\section*{Two mixed states: transfer and extinction of dipole strength}

\textbf{Student.} In Sn$^{13+}$ I take a lower level from $4p^6\,4d$ and two upper configurations, $4p^5\,4d^2$ and $4p^6\,4f$. Why may I not give each upper configuration its own line with its own strength?

\textbf{Lecturer.} Because the selection rules let the upper configurations mix. The parity of a configuration is $(-1)^{\sum \ell}$, summed over its electrons. The sums over the electrons shown are $5\cdot1+2\cdot2=9$ for $4p^5\,4d^2$ and $6\cdot1+3=9$ for $4p^6\,4f$, so both are odd. The Coulomb repulsion is a two-electron operator, and moving one $4p$ and one $4f$ electron into $4d$ turns $4p^6\,4f$ into $4p^5\,4d^2$. Such a coupling is therefore allowed between states of equal total angular momentum $J$.

\textbf{Student.} And both can radiate to the same lower level?

\textbf{Lecturer.} The lower sum is $6\cdot1+2=8$, so the lower level is even and the parity change is right. The dipole operator moves one electron. One jump $4d\to4p$ leads from $4p^5\,4d^2$ to $4p^6\,4d$, and one jump $4f\to4d$ leads there from $4p^6\,4f$. Here are the premises for everything that follows.
\begin{enumerate}
\item One lower level $|0\rangle$ from $4p^6\,4d$ is kept, with angular momentum $J_0$ and energy zero.
\item Two orthonormal upper basis states are kept: $|1\rangle$ from $4p^5\,4d^2$ and $|2\rangle$ from $4p^6\,4f$. They have the same $J$, and $J$ and $J_0$ satisfy the dipole selection rule.
\item Phases are chosen so that the coupling $V=\langle1|H|2\rangle$ and the reduced dipole amplitudes $d_i=\langle i\|D\|0\rangle$ are real. The amplitudes $d_1$ and $d_2$ are not both zero.
\end{enumerate}
The Hamiltonian of the upper pair and the vector of amplitudes are
\begin{equation}
H=\begin{pmatrix}E_1&V\\V&E_2\end{pmatrix},\qquad
d=\begin{pmatrix}d_1\\d_2\end{pmatrix}.
\label{eq:model}
\end{equation}

\textbf{Student.} A level with angular momentum $J$ has magnetic substates $M=-J,\dots,J$. Does a two-by-two matrix cover them?

\textbf{Lecturer.} Yes. $H$ is a scalar under rotation, so it conserves the magnetic quantum number and its elements do not depend on it. Every substate has the same matrix and the same mixing coefficients. The Wigner--Eckart theorem puts the remaining dependence of the dipole matrix element into a factor common to $|1\rangle$ and $|2\rangle$, and that factor is left out of the reduced amplitudes.

\subsection*{What is conserved}

\textbf{Student.} Then let the states mix. What happens to the strengths?

\textbf{Lecturer.} Let $c_+$ and $c_-$ be real orthonormal eigenvectors of $H$, with energies $\varepsilon_+\ge\varepsilon_-$. The dipole operator is linear, so the amplitude of a mixed state is the sum of the basis amplitudes weighted with its coefficients. The line strength is the square of that sum:
\begin{equation}
S_\pm=(c_\pm^{T}d)^2=d^{T}c_\pm c_\pm^{T}d .
\label{eq:S}
\end{equation}
Two orthonormal vectors in two dimensions are complete, $c_+c_+^T+c_-c_-^T=1$. Adding the two strengths gives
\begin{equation}
S_++S_-=d^Td=d_1^2+d_2^2 .
\label{eq:sum}
\end{equation}
The sum contains neither $V$ nor the energies. Mixing redistributes the line strength between the two states.

\textbf{Student.} Is the summed oscillator strength conserved as well?

\textbf{Lecturer.} Not in general. The absorption oscillator strength from the lower level is $f_\pm=\kappa\,\varepsilon_\pm S_\pm$, where $\kappa=2m_e/[3\hbar^2e^2(2J_0+1)]$ is the same for both lines. We therefore need the sum weighted with energy. The spectral decomposition $H=\varepsilon_+c_+c_+^T+\varepsilon_-c_-c_-^T$ yields
\begin{equation}
\varepsilon_+S_++\varepsilon_-S_-=d^THd
=E_1d_1^2+E_2d_2^2+2Vd_1d_2 .
\label{eq:first}
\end{equation}
The coupling changes the summed oscillator strength by $2\kappa Vd_1d_2$. Dividing \eqref{eq:first} by \eqref{eq:sum} shows that the strength-weighted mean energy moves up if $Vd_1d_2>0$ and down if $Vd_1d_2<0$.

\textbf{Student.} But I could replace $|2\rangle$ by $-|2\rangle$. That reverses the sign of $V$. Does the spectrum then move the other way?

\textbf{Lecturer.} No, because the same replacement also reverses the sign of $d_2$. The product $Vd_1d_2$ contains two reversed factors and stays as it was. The signs of $V$, $d_1$ and $d_2$ are conventions one by one, while the sign of their product is a property of the pair.

\subsection*{The strength of each mixed state}

\textbf{Student.} A sum rule does not tell me how the strength is divided.

\textbf{Lecturer.} For that we need the projectors $c_\pm c_\pm^T$. Define
\begin{equation}
\Delta=E_1-E_2,\qquad \bar E=\tfrac12(E_1+E_2),\qquad
W=2\sqrt{\frac{\Delta^2}{4}+V^2},
\label{eq:def}
\end{equation}
and assume $W>0$. Subtracting the mean energy leaves a matrix with a simple square:
\begin{equation}
H-\bar E=\begin{pmatrix}\Delta/2&V\\V&-\Delta/2\end{pmatrix},
\qquad (H-\bar E)^2=\frac{W^2}{4}\,1 .
\label{eq:square}
\end{equation}
Each eigenvalue of $H-\bar E$ therefore has square $W^2/4$. The trace is zero, so the two eigenvalues have opposite signs, and
\begin{equation}
\varepsilon_\pm=\bar E\pm\frac W2 .
\label{eq:energies}
\end{equation}
Now consider
\begin{equation}
P_\pm=\frac12\left[1\pm\frac{2}{W}(H-\bar E)\right].
\label{eq:P}
\end{equation}
On $c_+$ the matrix $2(H-\bar E)/W$ acts as $+1$, and on $c_-$ it acts as $-1$. Hence $P_+$ keeps $c_+$ and removes $c_-$, while $P_-$ does the reverse. This means $P_\pm=c_\pm c_\pm^T$.

\textbf{Student.} So you insert this in \eqref{eq:S} without ever writing a mixing angle?

\textbf{Lecturer.} Yes. The required quadratic form is
\begin{equation}
d^T(H-\bar E)d=\frac{\Delta}{2}(d_1^2-d_2^2)+2Vd_1d_2 ,
\end{equation}
and therefore
\begin{equation}
S_\pm=\frac12\left[d_1^2+d_2^2\pm
\frac{\Delta(d_1^2-d_2^2)+4Vd_1d_2}{W}\right].
\label{eq:strengths}
\end{equation}
The first term of the numerator is present without coupling. The second is the interference of the two emission paths. If $Vd_1d_2>0$ it adds to the upper state, and if $Vd_1d_2<0$ it adds to the lower one.

\subsection*{When one state goes dark}

\textbf{Student.} I accept transfer. But complete extinction looks like a limit that needs infinite coupling. Can a finite $V$ do it?

\textbf{Lecturer.} Multiply the two strengths. One of them vanishes precisely when the product vanishes. With $a=d_1^2-d_2^2$ and $b=2d_1d_2$ we have
\begin{equation}
(d_1^2+d_2^2)^2=a^2+b^2 ,
\end{equation}
and the numerator in \eqref{eq:strengths} is $a\Delta+2bV$. The product becomes
\begin{equation}
S_+S_-=\frac14\,\frac{(a^2+b^2)W^2-(a\Delta+2bV)^2}{W^2}.
\end{equation}
Inserting $W$ from \eqref{eq:def} in the numerator and expanding cancels $a^2\Delta^2$ and $4b^2V^2$. What remains is $4a^2V^2+b^2\Delta^2-4ab\Delta V=(2aV-b\Delta)^2$. Thus
\begin{equation}
S_+S_-=\frac{\left[V(d_1^2-d_2^2)-\Delta\,d_1d_2\right]^2}{W^2}.
\label{eq:product}
\end{equation}
For $W>0$ one state is dark if and only if
\begin{equation}
V(d_1^2-d_2^2)=(E_1-E_2)\,d_1d_2 .
\label{eq:condition}
\end{equation}
If $E_1\ne E_2$ and $d_1^2\ne d_2^2$, both sides may be divided:
\begin{equation}
\frac{V}{E_1-E_2}=\frac{d_1d_2}{d_1^2-d_2^2}.
\label{eq:ratio}
\end{equation}
The right-hand side is finite, so a finite coupling suffices.

\textbf{Student.} Could both states go dark at once?

\textbf{Lecturer.} No. Their strengths add up to $d_1^2+d_2^2$, which is positive by the third premise. When one state is dark, the other carries the whole sum.

\textbf{Student.} You divided by $d_1^2-d_2^2$. What if the two amplitudes are equal in size?

\textbf{Lecturer.} Then use \eqref{eq:condition}, which involves no division. With $d_1^2=d_2^2\ne0$ its left side is zero, so it demands $E_1=E_2$. Any nonzero $V$ then gives extinction. If $E_1=E_2$ and $V=0$, then $W=0$ and every vector is an eigenvector. A dark combination exists in that case too, but $H$ does not single it out.

\subsection*{Which state is bright}

\textbf{Student.} The product treats $S_+$ and $S_-$ alike. How do I learn which one has vanished?

\textbf{Lecturer.} Look at the eigenvectors. A dark vector is perpendicular to $d$. Its partner is perpendicular to it and hence parallel to $d$. In normalised form they are
\begin{equation}
c_b=\frac{1}{\sqrt{d_1^2+d_2^2}}\begin{pmatrix}d_1\\d_2\end{pmatrix},
\qquad
c_d=\frac{1}{\sqrt{d_1^2+d_2^2}}\begin{pmatrix}-d_2\\d_1\end{pmatrix}.
\label{eq:vectors}
\end{equation}
Let $V$, $d_1$ and $d_2$ all be nonzero. The two rows of $Hd=\varepsilon_bd$ give two expressions for the bright energy,
\begin{equation}
\varepsilon_b=E_1+V\frac{d_2}{d_1}=E_2+V\frac{d_1}{d_2},
\label{eq:bright}
\end{equation}
and their equality is condition \eqref{eq:condition} again. The trace of $H$ is the sum of its eigenvalues, so $\varepsilon_d=E_1+E_2-\varepsilon_b$. With the first expression for $\varepsilon_b$ this is
\begin{equation}
\varepsilon_d=E_2-V\frac{d_2}{d_1}.
\label{eq:dark}
\end{equation}
Subtract it from the second expression for $\varepsilon_b$:
\begin{equation}
\varepsilon_b-\varepsilon_d
=V\left(\frac{d_1}{d_2}+\frac{d_2}{d_1}\right)
=\frac{V(d_1^2+d_2^2)}{d_1d_2}.
\label{eq:gap}
\end{equation}
The sum of squares is positive, and $V/(d_1d_2)$ has the sign of $Vd_1d_2$. The bright state is the upper one if $Vd_1d_2>0$ and the lower one if $Vd_1d_2<0$.

\textbf{Student.} So for given energies and amplitudes I can choose the sign of $V$ and darken whichever state I like?

\textbf{Lecturer.} Not if $d_1^2\ne d_2^2$, because \eqref{eq:condition} then fixes $V$ together with its sign. Multiply \eqref{eq:condition} by $d_1^2-d_2^2$ and divide by $d_1d_2$:
\begin{equation}
\Delta(d_1^2-d_2^2)=\frac{V(d_1^2-d_2^2)^2}{d_1d_2}.
\end{equation}
For $d_1^2\ne d_2^2$ the left side has the sign of $Vd_1d_2$. It is positive when the higher basis state is the stronger one. Extinction then makes the upper mixed state bright. If the lower basis state is the stronger one, extinction makes the lower mixed state bright.

\textbf{Student.} Once a state is dark, does still stronger coupling keep it dark?

\textbf{Lecturer.} Take $Vd_1d_2>0$ and let $|V|$ grow at fixed energies and amplitudes. In \eqref{eq:strengths} the term with $\Delta$ tends to zero and $|V|/W$ tends to $1/2$, so
\begin{equation}
S_-\longrightarrow\frac12\left(|d_1|-|d_2|\right)^2 .
\label{eq:limit}
\end{equation}
For amplitudes of unequal size this is positive. The state that was extinguished at the coupling \eqref{eq:ratio} regains strength beyond it.

\textbf{Student.} And is a dark state dark towards every lower level?

\textbf{Lecturer.} Let a second lower level have real amplitudes $g_1$ and $g_2$ with the same two basis states. The amplitude of $c_d$ towards it is
\begin{equation}
c_d^Tg=\frac{d_1g_2-d_2g_1}{\sqrt{d_1^2+d_2^2}} .
\end{equation}
It vanishes when $g$ is proportional to $d$ and not otherwise. Darkness thus belongs to a pair of levels, the mixed upper one and the lower one.

\subsection*{Numerical illustration for the Sn$^{13+}$ model}

\textbf{Student.} Give me numbers, then. Which of them belong to the ion?

\textbf{Lecturer.} None is a measured value. All inputs are assumed parameters of the two-state model, and the results are the model's. Let the $4p^5\,4d^2$ basis state lie at an assumed $E_1=$ 87~eV and the $4p^6\,4f$ basis state at an assumed $E_2=$ 81~eV above the lower level. Let the assumed amplitudes be $d_1=$ 1.5 and $d_2=$ 1.0 in units of $ea_0$, where $a_0$ is the Bohr radius. Equation \eqref{eq:ratio} gives the extinction coupling
\begin{equation}
V_*=\frac{(E_1-E_2)\,d_1d_2}{d_1^2-d_2^2},
\end{equation}
which is 7.20~eV.

\textbf{Student.} Here $V_*d_1d_2>0$, so the upper state should be bright.

\textbf{Lecturer.} Equations \eqref{eq:bright} and \eqref{eq:dark} put the bright state at 91.8~eV and the dark one at 76.2~eV. The bright line has the vacuum wavelength $hc/\varepsilon_b$, which is 13.5~nm. It carries the whole strength of 3.25~$e^2a_0^2$. The dark state is a real mixture: its weight on $4p^6\,4f$ is $d_1^2/(d_1^2+d_2^2)$, or 0.692. Its two emission paths contribute amplitudes of equal size, 0.832~$ea_0$, with opposite signs.

\textbf{Student.} Show me that the sign and the size of $V$ both matter.

\textbf{Lecturer.} Keep the energies and amplitudes and vary $V$ in \eqref{eq:energies} and \eqref{eq:strengths}. Energies are in eV and strengths in $e^2a_0^2$.

\begin{center}
\begin{tabular}{lcccc}
\hline
$V$ & $\varepsilon_-$ & $\varepsilon_+$ & $S_-$ & $S_+$\\
\hline
$0$ & 81 & 87 & 1 & 2.25\\
$V_*/2$ & 79.3 & 88.7 & 0.0726 & 3.18\\
$V_*$ & 76.2 & 91.8 & 0 & 3.25\\
$3V_*/2$ & 72.8 & 95.2 & 0.0124 & 3.24\\
$-V_*$ & 76.2 & 91.8 & 2.77 & 0.481\\
\hline
\end{tabular}
\end{center}

The strengths in each row have the same sum, as \eqref{eq:sum} requires. At $3V_*/2$ the lower state has regained some strength. Reversing the sign of $V_*$ at fixed $d_1$ and $d_2$ leaves the energies unchanged, but now the lower state is the stronger one and neither state is dark. At $V_*$ itself, \eqref{eq:first} makes the summed oscillator strength 1.08 times its value without coupling, while the summed line strength is unchanged.

The upper mixed state's strength $S_+$ is compared with the lower one's, $S_-$, as $V$ varies at fixed $E_1=$ 87~eV, $E_2=$ 81~eV, $d_1=$ 1.5~$ea_0$ and $d_2=$ 1.0~$ea_0$. At $V_*$ the curve of $S_-$ touches zero while $S_+$ reaches its maximum, and beyond it the lower state slowly regains strength. On the side of negative $V$ the curves cross, and for still more negative coupling the lower state is the stronger one.

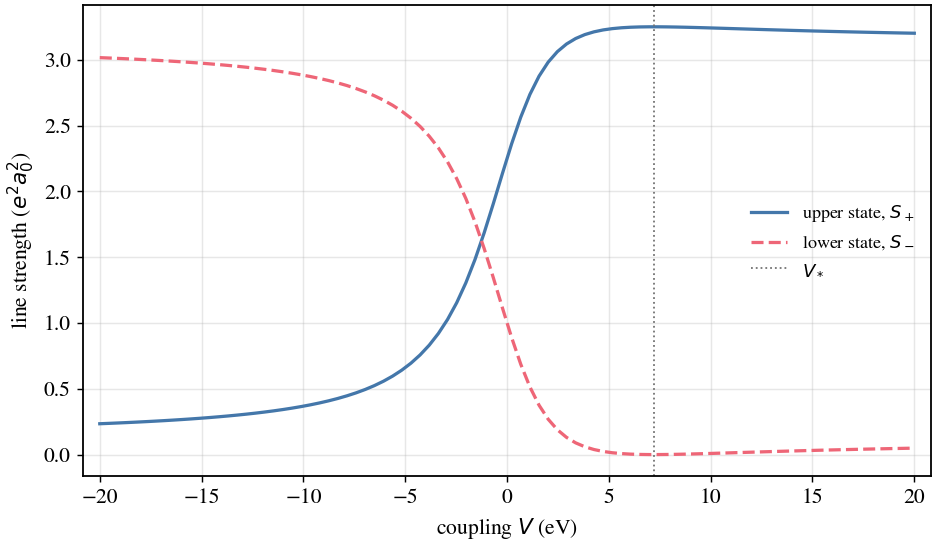

